# How widely do pMOS lifetimes scatter when each defect adds a random threshold step?

## Question

I am modelling bias-temperature ageing of a small pMOS transistor at constant stress, counting threshold shifts by their magnitude. My model has three premises.

1. Defects become charged as a Poisson process. The number charged by time $t$ is $M(t)$, and its average over an ensemble of devices is $N(t)\propto t^n$, with an assumed exponent $n$ = 0.2.
2. Each charged defect adds a permanent step to the threshold shift. The steps are independent of one another and of the charging times, and they are exponentially distributed with an assumed mean $h$ = 5 mV.
3. A device fails at the time $T$ at which its total shift $S$ first exceeds $V_c$ = 50 mV.

I want the standard deviation of $\ln T$ and the time by which a small fraction of the devices has failed. Since $V_c/h$ = 10, can I take the waiting time for that many defects as the lifetime? If not, how far off would I be?

## Answer

No, **fixing the number of defects at failure to $V_c/h$ is wrong**. I will first carry that wrong attempt through, then find the line that breaks it and mend it. Both calculations use the same change of time variable.

### The defect clock

Write $a=V_c/h$, and let $t_*$ be the time at which the ensemble-mean shift $hN(t)$ reaches $V_c$. Then $N(t)=a\,(t/t_*)^n$. Two random variables describe a failure:

$$K=M(T),\qquad u=N(T).$$

$K$ is the integer number of defects that the device holds when it fails. The continuous variable $u$ is the mean defect number accumulated by that time, which is the lifetime read on a clock that displays $N$ instead of $t$. Converting back,

$$\frac{T}{t_*}=\left(\frac{u}{a}\right)^{1/n},\qquad \sigma_{\ln T}=\frac{\sigma_{\ln u}}{n},\tag{1}$$

where $\sigma$ denotes a standard deviation. Angle brackets will denote ensemble averages.

On this clock the defects arrive as a Poisson process of unit rate, so the gaps between arrivals are independent exponential variables of mean 1. The reading $u_k$ at the $k$th arrival is a sum of $k$ such gaps and has the gamma density

$$g_k(u)=\frac{u^{k-1}e^{-u}}{(k-1)!},\qquad \langle u_k\rangle=k,\qquad \operatorname{Var}u_k=k.\tag{2}$$

Its power moments are $\langle u_k^s\rangle=\Gamma(k+s)/\Gamma(k)$. Differentiating the logarithm of this expression once and twice at $s=0$ gives

$$\langle\ln u_k\rangle=\psi(k),\qquad \operatorname{Var}(\ln u_k)=\psi'(k),\tag{3}$$

where $\psi=\Gamma'/\Gamma$ is the digamma function. For large $k$, $\psi(k)\simeq\ln k$ and $\psi'(k)\simeq 1/k$.

### The wrong attempt

**Line A.** Each defect adds $h$ on average, so the mean shift after $k$ defects is $kh$.

**Line B.** Failure occurs at a shift $V_c$, so every device fails with $K=V_c/h=a$ defects, a whole number in this setting.

**Line C.** The clock reading at failure is then that of arrival number $a$, and (2) gives

$$\langle u\rangle=a,\qquad \operatorname{Var}u=a.\qquad\textbf{(wrong)}$$

**Line D.** Equations (1) and (3) turn this into

$$\sigma_{\ln T}=\frac{\sqrt{\psi'(a)}}{n}\simeq\frac1n\sqrt{\frac{h}{V_c}},\qquad\textbf{(wrong)}$$

where the last form is for large $a$. The fraction failed by clock reading $N$ is

$$F_{\rm w}(N)=\int_0^N g_a(u)\,du=\sum_{m\ge a}\frac{N^m e^{-N}}{m!}.\qquad\textbf{(wrong)}$$

With your numbers the attempt gives $u$ a mean and a variance of 10, and $\sigma_{\ln T}$ = 1.62.

### The symptom

**The attempt predicts fewer early failures than a single defect causes.** At clock reading $N$, a device holds one defect with probability $Ne^{-N}$. That defect's step exceeds $V_c$ with probability $e^{-V_c/h}=e^{-a}$. Every such device has failed, and devices with more defects add further failures, so the true failed fraction obeys

$$F(N)\ge Ne^{-N}e^{-a}.\tag{4}$$

This bound is linear in $N$ at early times, whereas $F_{\rm w}$ starts as $N^a/a!$. For $a>1$ the attempt therefore falls below the bound when $N$ is small enough. At $N=1$ in your setting, (4) demands a failed fraction of at least 1.67 × 10⁻⁵, and the attempt gives 1.11 × 10⁻⁷, too small by a factor of at least 150.

The variance of the shift at a fixed time shows what is missing. Given $M=m$ defects, $S$ has mean $mh$ and variance $mh^2$, because an exponential step has variance $h^2$. The law of total variance, with $\langle M\rangle=\operatorname{Var}M=N$, gives

$$\operatorname{Var}S=h^2\langle M\rangle+h^2\operatorname{Var}M=2Nh^2.$$

The attempt declares failure when $hM$ reaches $V_c$, so it has replaced $S$ by $hM$, whose variance is $Nh^2$. Half of the variance of the shift has been lost, at every value of $N$.

### The faulty line

The fault is **line B**. Line A gives the average shift at a fixed number of defects. Line B inverts that average and imposes it on each device, although the number of steps needed to cross a fixed level depends on the heights that the device happens to draw. Lines C and D follow correctly from this false premise.

The sum of $a$ steps has mean $V_c$, but it also has a standard deviation $h\sqrt a$, here 15.8 mV. In units of $h$ the steps are exponential variables of mean 1, so their sum has the density $g_a$ of (2). The fraction of devices still working just after defect number $a$ is therefore $\int_0^a g_a(x)\,dx$, or 54.2 %, where line B says that none is.

### The mended derivation

**Step 1: the number of defects at failure.** Let $x_k$ be the sum of the first $k$ steps divided by $h$. The steps are positive and permanent, so $K=k$ means $x_{k-1}\le a<x_k$. For $k\ge2$, the sum $x_{k-1}$ has density $g_{k-1}(x)$, and the next step exceeds the remaining distance $a-x$ with probability $e^{-(a-x)}$. Hence

$$P_k\equiv P(K=k)=\int_0^a\frac{x^{k-2}e^{-x}}{(k-2)!}\,e^{-(a-x)}\,dx=e^{-a}\frac{a^{k-1}}{(k-1)!}.\tag{5}$$

The final expression also covers $k=1$, for which the first step must exceed $V_c$ by itself and $P_1=e^{-a}$. Thus $K-1$ is a Poisson variable of mean $a$, and

$$\langle K\rangle=1+a,\qquad \operatorname{Var}K=a.\tag{6}$$

The Poisson part counts the steps that leave the shift at or below $V_c$, and the added 1 is the step that crosses it. In your setting the fraction of devices that fail with $K=a$ is 12.5 %.

**Step 2: the clock reading at failure.** $K$ is determined by the step heights, which are independent of the arrival times. Given $K=k$, the reading $u$ therefore still has the density $g_k$, with mean $k$ and variance $k$. The laws of total expectation and total variance give

$$\langle u\rangle=\langle K\rangle,\qquad \operatorname{Var}u=\big\langle\operatorname{Var}(u\mid K)\big\rangle+\operatorname{Var}\langle u\mid K\rangle=\langle K\rangle+\operatorname{Var}K.$$

Inserting (6),

$$\boxed{\;\langle u\rangle=1+\frac{V_c}{h},\qquad \operatorname{Var}u=1+\frac{2V_c}{h}\;}\tag{7}$$

No expansion in $h/V_c$ has been made, and $a$ need not be a whole number. The power law has not been used either: (7) holds for Poisson charging with any continuous $N(t)$ that increases from zero without bound, provided the steps are permanent, exponential and independent as in premise 2. As $V_c\to0$, both moments tend to 1, the values for the wait until the first defect.

Of the variance, $1+a$ comes from the arrival times and $a$ from the number of defects needed. Changing line B to the fixed number $K=a+1$ would repair the mean but still omit the second contribution.

**Step 3: the distribution.** Averaging (2) with the weights (5) gives the density of $u$,

$$f(u)=\sum_{k\ge1}P_k\,g_k(u)=e^{-a-u}\sum_{j\ge0}\frac{(au)^j}{(j!)^2}=e^{-a-u}I_0\!\left(2\sqrt{au}\right),$$

where $I_0$ is the modified Bessel function of order zero. The failed fraction is

$$F(N)=\int_0^N e^{-a-u}I_0\!\left(2\sqrt{au}\right)du.\tag{8}$$

Since $I_0\ge1$ and $e^{-u}\ge e^{-N}$ throughout the integral, (8) satisfies the bound (4). For $N\to0$ it becomes $Ne^{-a}$, the single-defect contribution, so the symptom is gone. At $N=1$ in your setting it gives 5.73 × 10⁻⁴.

**Step 4: the spread of the logarithm.** Applying the law of total variance to $\ln u$, with (3) for each value of $K$, gives

$$\sigma_{\ln T}=\frac1n\sqrt{\big\langle\psi'(K)\big\rangle+\operatorname{Var}\psi(K)},\tag{9}$$

where the averages are taken with the weights (5).

For $a\gg1$, (6) shows that $K$ is concentrated around $a$ with a relative width of about $1/\sqrt a$. To leading order we can then put $\psi'(K)\simeq1/a$ and $\psi(K)\simeq\psi(a)+(K-a)/a$. The first term under the root becomes $1/a$, and the second becomes $\operatorname{Var}K/a^2=1/a$. Therefore

$$\boxed{\;\sigma_{\ln T}\simeq\frac1n\sqrt{\frac{2h}{V_c}}\qquad (V_c\gg h,\ \ N\propto t^n)\;}\tag{10}$$

Line D kept one of these two equal contributions. The ratio of the wrong spread to the correct one consequently tends to $1/\sqrt2$ as $V_c/h$ grows, and making the steps smaller does not remove the relative error.

### The size of the error

The following values belong to the model with $V_c$ = 50 mV and the assumed $h$ = 5 mV and $n$ = 0.2.

| Quantity | Wrong attempt | Mended | Wrong / mended |
|---|---|---|---|
| Mean of $u$ | 10 | 11 | 0.909 |
| Variance of $u$ | 10 | 21 | 0.476 |
| $\sigma_{\ln T}$, from line D and (9) | 1.62 | 2.30 | 0.705 |
| $\sigma_{\ln T}$, large-$a$ forms | 1.58 | 2.24 | 0.707 |

The two terms under the root in (9) are 0.106 from the arrival times and 0.106 from the number of defects needed. The leading-order form (10) lies 2.8 % below (9), while the wrong attempt lies 30 % below it. Both percentages are independent of $n$, which cancels in the ratios.

For the time by which a fraction $p$ has failed, solve $F(N_p)=p$ with (8) and convert with (1), so that $T_p/t_*=(N_p/a)^{1/n}$. The attempt does the same with $F_{\rm w}$ in place of $F$.

| Failed fraction $p$ | $N_p$, wrong | $N_p$, mended | $T_p/t_*$, wrong | $T_p/t_*$, mended | Lifetime ratio, wrong / mended |
|---|---|---|---|---|---|
| 0.5 | 9.67 | 10.5 | 0.845 | 1.28 | 0.66 |
| 0.01 | 4.13 | 2.65 | 0.0120 | 0.00130 | 9.2 |
| 0.0001 | 2.20 | 0.481 | 5.13 × 10⁻⁴ | 2.58 × 10⁻⁷ | 2000 |

The attempt makes the median lifetime too short and the early lifetimes too long, so no common correction factor on the time scale can repair it.

How far apart do the two predictions lie as the devices age? The plot shows $F$, $F_{\rm w}$ and the single-defect bound (4) against $t/t_*$ for $V_c/h$ = 10 and $n$ = 0.2, so that the horizontal distance between $F$ and $F_{\rm w}$ gives the lifetime ratio, wrong to mended: 0.66 at the median and 2000 at a failed fraction of 0.0001. The two curves cross before the median is reached, and towards earlier times the attempt drops steeply and falls even below the bound, while the mended curve stays above it.

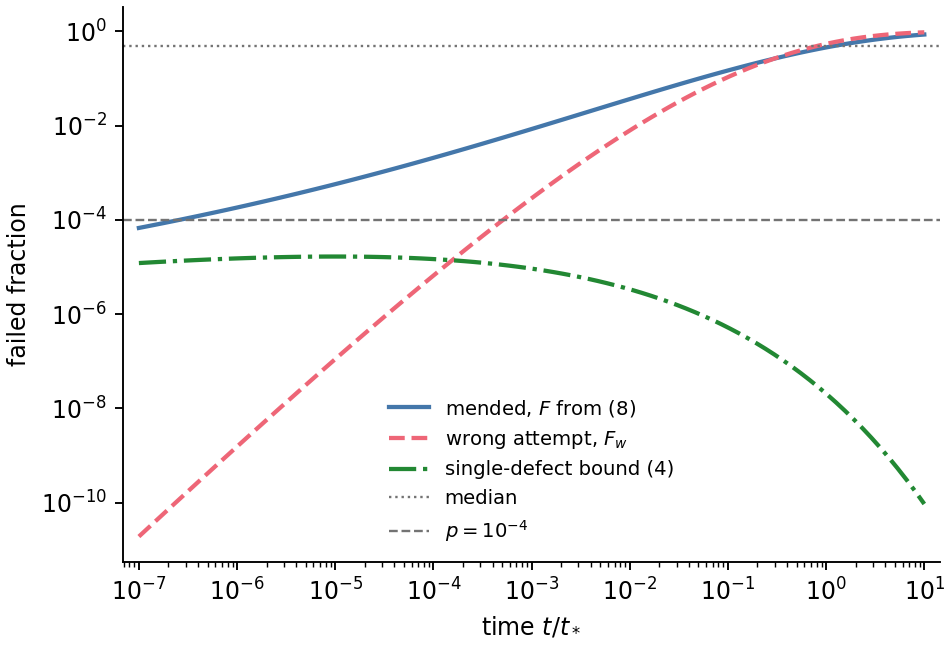

The early failures come from devices that cross the criterion with a few large steps. Among those failed by $N_p$, the mean number of defects at failure is

$$\langle K\mid u\le N_p\rangle=\frac1p\sum_{k\ge1}k\,P_k\int_0^{N_p}g_k(u)\,du.$$

For $p$ = 0.0001 this is 2.5, whereas line B makes each of these devices wait for 10 defects. The attempt thereby overstates the lifetime at that failed fraction by a factor of 2000. By the time it assigns to a failed fraction of 0.0001, the fraction that has failed in the model is 0.0056, which is 56 times the intended value.